Dear colleague,

In the threshold model of your dyed 248 nm resist, the tangent of the sidewall angle is the ratio of two logarithmic dose gradients, the lateral one set by the image and the vertical one set by absorption. I derive this twice, once from the normal to the wall and once from a dose series.

## Model and conventions

Let $x$ run along the wafer, across the lines, and let $z$ be the depth below the flat top surface of a film of thickness $t$. The local dose is

$$D(x,z)=E\,I(x)\,e^{-\alpha z},$$

where $E$ is the incident dose, $I(x)>0$ the dimensionless image and $\alpha>0$ the absorption coefficient (natural logarithm). I take $\alpha$ to be uniform and unchanged during exposure, and $I$ to be independent of depth.

The resist is positive: it dissolves where $D\ge D_{\rm th}$ and stays where $D<D_{\rm th}$, with a fixed threshold $D_{\rm th}$. The wall is the contour $D=D_{\rm th}$. I consider a wall with the bright space on its left, so that $I$ does not increase with $x$ at the edge, and write

$$S(x)=\left|\frac{d\ln I}{dx}\right| .$$

The angle $q$ is the one between the wall and the wafer plane, with $0\le q\le\pi/2$. The result to be derived is

$$\boxed{\tan q=\frac{S(x)}{\alpha}}$$

with $S$ taken at the lateral position of the wall point in question.

## First derivation: the normal to the wall

Take the logarithm of the dose,

$$F(x,z)=\ln D=\ln E+\ln I(x)-\alpha z .$$

The wall is the level curve $F=\ln D_{\rm th}$. Since $\partial F/\partial z=-\alpha\neq0$, the implicit function theorem makes this a smooth curve near each of its points when $I$ is continuously differentiable there.

The gradient of $F$ is normal to the level curve. With $d\ln I/dx=-S$ on our flank,

$$\nabla F=(-S,\,-\alpha),\qquad |\nabla F|=\sqrt{S^2+\alpha^2}.$$

The acute angle between two planes equals the acute angle between their normals. The wafer normal is $\hat z=(0,1)$, so

$$\cos q=\frac{|\nabla F\cdot\hat z|}{|\nabla F|}=\frac{\alpha}{\sqrt{S^2+\alpha^2}} .$$

For $0\le q\le\pi/2$ the sine is non-negative, hence

$$\sin q=\sqrt{1-\cos^2q}=\frac{S}{\sqrt{S^2+\alpha^2}} .$$

Dividing the two gives $\tan q=S/\alpha$.

## Second derivation: the film as a dose series

This route compares edge positions at two depths and uses no gradient vector.

**Depth as dose.** Group the factors of the local dose as

$$D(x,z)=\left[E\,e^{-\alpha z}\right]I(x).$$

The layer at depth $z$ therefore has its edge where the top layer would have it at the incident dose $Ee^{-\alpha z}$. Let $I$ be continuous and strictly decreasing on the flank. Then each dose $\varepsilon$ that places an edge on the flank has one edge position $X(\varepsilon)$ there, defined by $\varepsilon I(X)=D_{\rm th}$. The wall is

$$x_e(z)=X\!\left(Ee^{-\alpha z}\right).$$

**Two doses.** For $\varepsilon_1>\varepsilon_2$, the products $\varepsilon_1I(X_1)$ and $\varepsilon_2I(X_2)$ both equal $D_{\rm th}$, so

$$\ln I(X_2)-\ln I(X_1)=\ln\frac{\varepsilon_1}{\varepsilon_2}>0 .$$

Since $I$ decreases with $x$, this means $X_1>X_2$: the higher dose gives the wider space.

**Two depths.** Choose the doses belonging to depths $z$ and $z+h$, with $h>0$. Their ratio is $e^{\alpha h}$. With $x=x_e(z)$ and $\Delta=x_e(z)-x_e(z+h)>0$,

$$\ln I(x-\Delta)-\ln I(x)=\alpha h .$$

The straight chord between the two wall points rises by $h$ over the lateral distance $\Delta$. Its slope is

$$\frac{h}{\Delta}=\frac1\alpha\,\frac{\ln I(x-\Delta)-\ln I(x)}{\Delta}.$$

**The limit.** The inverse of a continuous, strictly monotone function is continuous, so $\Delta\to0$ as $h\to0$. The difference quotient then tends to $-d\ln I/dx=S(x)$. For $h<0$ both $h$ and $\Delta$ change sign, and the same relation gives the same limit. The chord becomes the tangent, and again $\tan q=S/\alpha$.

## What each route assumes

Both routes use the product form of the dose, a uniform constant $\alpha$ and a fixed threshold. They differ in what they ask of the image.

- **The normal** requires $I$ to be continuously differentiable near the wall point. It does not require a monotone flank. At a smooth maximum of $I$ it gives $S=0$ and $q=0$, which is the flat lowest point of a space that has not cleared.
- **The dose series** requires $I$ to be continuous and strictly monotone on the flank, and differentiable at the edge point itself. It does not require a continuous derivative. It does not cover a maximum of $I$, since the edge position is not single-valued around it.

## Your dyed film, as a model

Take a pitch $p=$ 360 nm and a thickness $t=$ 400 nm. For the image I assume

$$I(x)=1+m\cos\frac{2\pi x}{p},\qquad S(x)=\frac{2\pi m}{p}\,\frac{\sin(2\pi x/p)}{1+m\cos(2\pi x/p)},\qquad 0<x<\frac p2,$$

with an assumed modulation $m=$ 0.7. The absorption of resist and dye is additive, $\alpha=\alpha_R+\alpha_D$, with assumed values $\alpha_R=$ 4000 cm$^{-1}$ and $\alpha_D=$ 6000 cm$^{-1}$. The dye is assumed to leave $I$ and $D_{\rm th}$ unchanged.

For each film, set the dose so that the foot of the wall lies at $x=p/4$. There $I=1$, which requires $E=D_{\rm th}e^{\alpha t}$ and gives

$$\tan q_{\rm foot}=\frac{2\pi m}{p\,\alpha}.$$

| Model film | $E/D_{\rm th}$ | $\tan q_{\rm foot}$ | $q_{\rm foot}$ (degrees) |
|---|---|---|---|
| without dye | 1.17 | 30.5 | 88.1 |
| with dye | 1.49 | 12.2 | 85.3 |

At the same foot position the dye multiplies $\tan q$ by $\alpha_R/(\alpha_R+\alpha_D)$, so it makes the wall less steep.

**Shape of the wall.** At the top of the dyed film the edge satisfies $I(x_{\rm top})=e^{-\alpha t}$, hence

$$x_{\rm top}=\frac{p}{2\pi}\arccos\frac{e^{-\alpha t}-1}{m}.$$

This is 118 nm, against 90 nm at the foot. The local angle at the top is 86.4 degrees, and the chord from foot to top makes 86.0 degrees. The wall of this model is steeper at the top than at the foot, so a cross-section fitted by one straight line does not return the foot angle.

**A test from your dose series.** At fixed depth the edge condition reads $\ln E+\ln I(x_e)=\text{const}$. Differentiating with respect to $\ln E$ gives $dx_e/d\ln E=1/S$ for $S>0$. A symmetric space of width $w=2x_e$ therefore obeys

$$\frac{dw}{d\ln E}=\frac2S,\qquad \tan q=\frac{2}{\alpha\,dw/d\ln E}.$$

With $w$ measured at the foot, the slope of width against $\ln E$ and a separate measurement of $\alpha$ predict the foot angle. In the model the slope is 164 nm per unit of $\ln E$.

**A limit on the dye.** Requiring $q_{\rm foot}\ge q_{\min}$, with $0<q_{\min}<\pi/2$, gives

$$\alpha_D\le\frac{S}{\tan q_{\min}}-\alpha_R .$$

For a required angle of 86 degrees the model allows $\alpha_D$ up to 4540 cm$^{-1}$. The dye assumed above exceeds this limit. To keep its full absorption at that angle, the image must supply a logarithmic slope of at least $S=(\alpha_R+\alpha_D)\tan q_{\min}$, which is 0.0143 nm$^{-1}$ against the present 0.0122 nm$^{-1}$.

The foot angle $q_{\rm foot}$ is plotted against the dye absorption $\alpha_D$, with $p=$ 360 nm, $m=$ 0.7 and $\alpha_R=$ 4000 cm$^{-1}$ held fixed and the foot kept at $x=p/4$. It falls steadily as dye is added and crosses the required 86 degrees at the limit of 4540 cm$^{-1}$. The assumed dye lies beyond this crossing, where the wall is less steep than required.

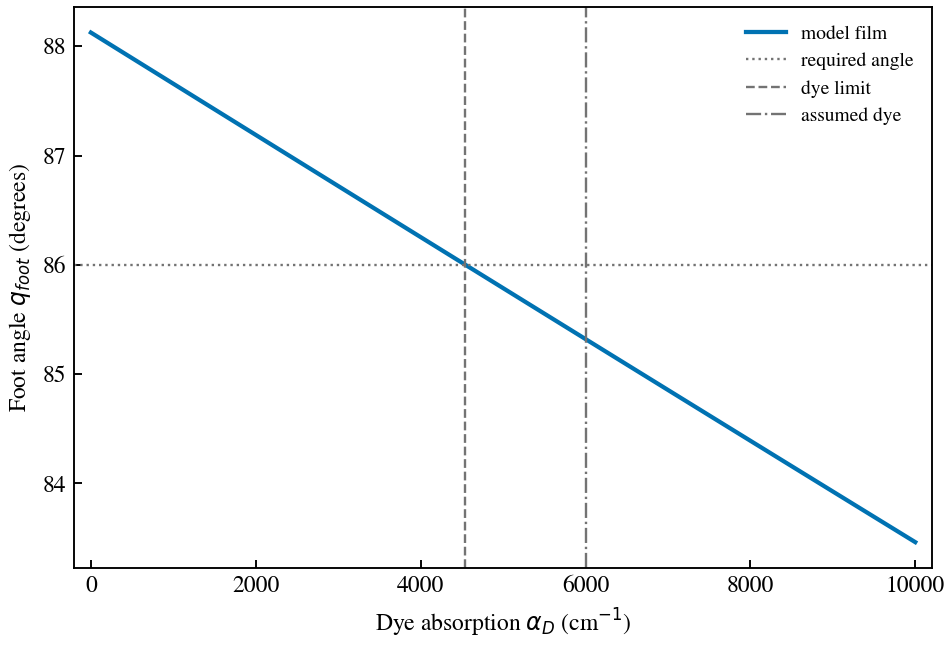

